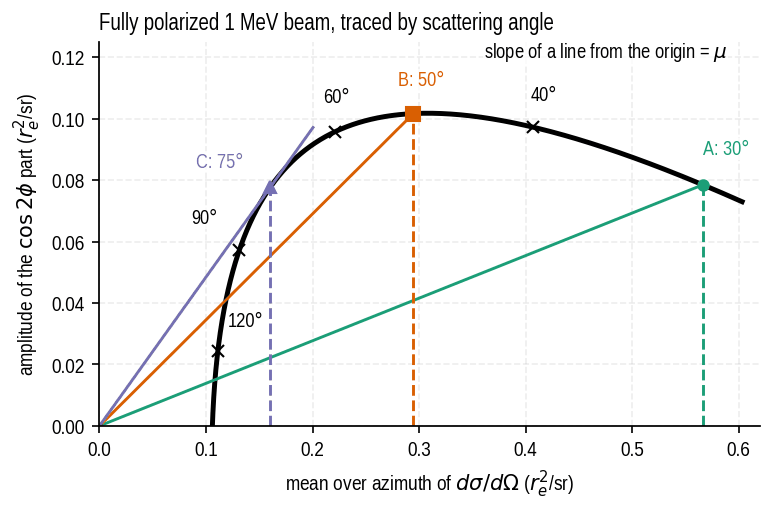

You've taken the top of the curve as the angle of strongest modulation. Height is the absolute size of the $\cos 2\phi$ part; the modulation $\mu$ is height divided by the mean, hence the slope from the origin. Which point wins depends on what limits you, assuming equal small detectors with equal efficiency:

- **A, for beam intensity.** Follow the dashed lines down: A collects the most photons averaged over azimuth $\phi$.
- **B, under heavy background.** If a constant, polarization-independent background dominates the counting noise, that noise is nearly the same at every angle. The absolute difference between counts across and along the polarization then decides, and that is twice the height.
- **C, against uneven detector response.** A false fractional $\cos 2\phi$ modulation of size $\delta$ shifts the inferred polarization by about $\delta/\mu$, so you want the steepest line. The violet one only touches the curve; tilt it further and it misses.

Now compare A with C. They stand almost equally high, yet $\mu\approx0.078/0.57\approx0.14$ at A and $0.078/0.16\approx0.49$ at C. With $\delta=0.01$, the polarization error is about 0.07 at A but 0.02 at C.

The curve is calculated for single scattering from free electrons at rest; in a real scatterer, binding and repeated scattering change these numbers.